1. Two-step minimisation

Use Hartree atomic units and fixed nuclei. For N electrons, H = T + W + Σᵢ v(rᵢ), with kinetic energy T and Coulomb repulsion W. Let v lie in L^(3/2) + L^∞, which includes −Z/r, and let H have a ground state of energy E₀. Wavefunctions Ψ are normalised, antisymmetric and of finite kinetic energy. By Lieb's theorems, their densities are those with n ≥ 0, ∫n = N and ∫|∇√n|² < ∞, and for each the minimum

F_LL[n] = min over Ψ giving n of ⟨Ψ|T + W|Ψ⟩

is attained. All Ψ with the same density share V = ∫vn. Grouping the Rayleigh–Ritz search by density therefore gives

E₀ = min over n of {F_LL[n] + ∫vn}. (1)

Let n₀ be pure-state v-representable: the density of a ground state Ψ₀ of some v. Admitting Ψ₀ to the inner search gives F_LL[n₀] ≤ E₀ − ∫vn₀, and (1) gives the reverse inequality. Hence F_LL[n₀] = E₀ − ∫vn₀, which is the Hohenberg–Kohn value F_HK[n₀]. No step used uniqueness, so degenerate ground states are covered unchanged.

2. Inner search

For one electron W = 0. The Cauchy–Schwarz inequality for the spin components gives |∇√n|² ≤ Σσ|∇Ψσ|², with equality for √n times a constant spinor. Thus

F_LL[n] = ½∫|∇√n|².

For n = (a³/π)exp(−2ar), a > 0, this yields F_LL = a²/2. This n is the ground-state density of −a/r, with energy −a²/2 and V = −a², so F_HK = a²/2 as well.

The orbitals √n exp(ikr), k real, share this density and have ⟨T⟩ = (a² + k²)/2.

• |k| ≪ a: ⟨T⟩ = (a²/2)(1 + k²/a²); the density gradient dominates.
• |k| ≫ a: ⟨T⟩ = (k²/2)(1 + a²/k²); the phase gradient dominates.

The crossover is |k| = a; the search selects k = 0.

3. Outer search and dimensions

For v = −Z/r with Z > 0, V = −Za, so E = F_LL + V = a²/2 − Za. In SI units, with electron mass m,

E = ħ²a²/(2m) − Ze²a/(4πε₀).

The ratio of the two terms defines the length a₀/Z, where a₀ = 4πε₀ħ²/(me²). With Eₕ = ħ²/(ma₀²) and x = aa₀/Z,

E = Z²Eₕ(x²/2 − x) = ½Z²Eₕ[(x − 1)² − 1].

The minimum, −Z²Eₕ/2, lies at x = 1; a relative error δ in a raises it by Z²Eₕδ²/2.

This is the minimum over all densities: in atomic units, integration by parts with the radial unit vector u and ∇·u = 2/r gives

F_LL[n] − Z∫n/r + Z²/2 = ½∫|∇√n + Zu√n|² ≥ 0.

Equality requires √n ∝ exp(−Zr), the density of both degenerate spin states.

4. Regimes of a and Z

• x ≪ 2 (small a or large Z): E = −Z²Eₕx(1 − x/2). Attraction dominates, with relative kinetic correction −x/2. At fixed Z, E → 0 from below as a → 0.
• x ≫ 2 (large a or small Z): E = ½Z²Eₕx²(1 − 2/x). Kinetic energy dominates, with relative potential correction −2/x. At fixed Z, E grows as a².

The crossover is x = 2, where F_LL = |V| and E changes sign.

The plot below shows F_LL, V and their sum E against x at fixed Z, in units of Z²Eₕ, in which the curves are the same for every Z. At small x, E follows the linear attraction V; the quadratic rise of F_LL then turns it upward, through its minimum −Z²Eₕ/2 at x = 1 and through zero at the crossover x = 2.

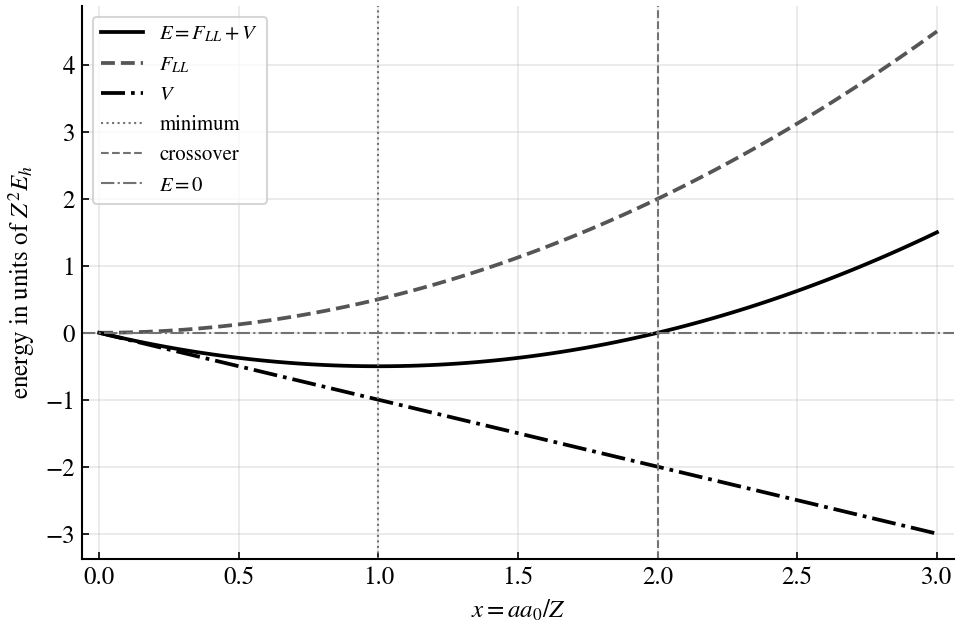

5. Hydrogen, Z = 1

Here a₀ = 52.9 pm and Eₕ = 27.21 eV. The minimum E₀ = −13.61 eV lies at a = 18.9 nm⁻¹, with F_LL = 13.61 eV and V = −27.21 eV. The crossover lies at a = 37.8 nm⁻¹.

At x = 0.1, the leading term is −2.72 eV and the full energy is −2.59 eV. At x = 20, they are 5.44 keV and 4.90 keV.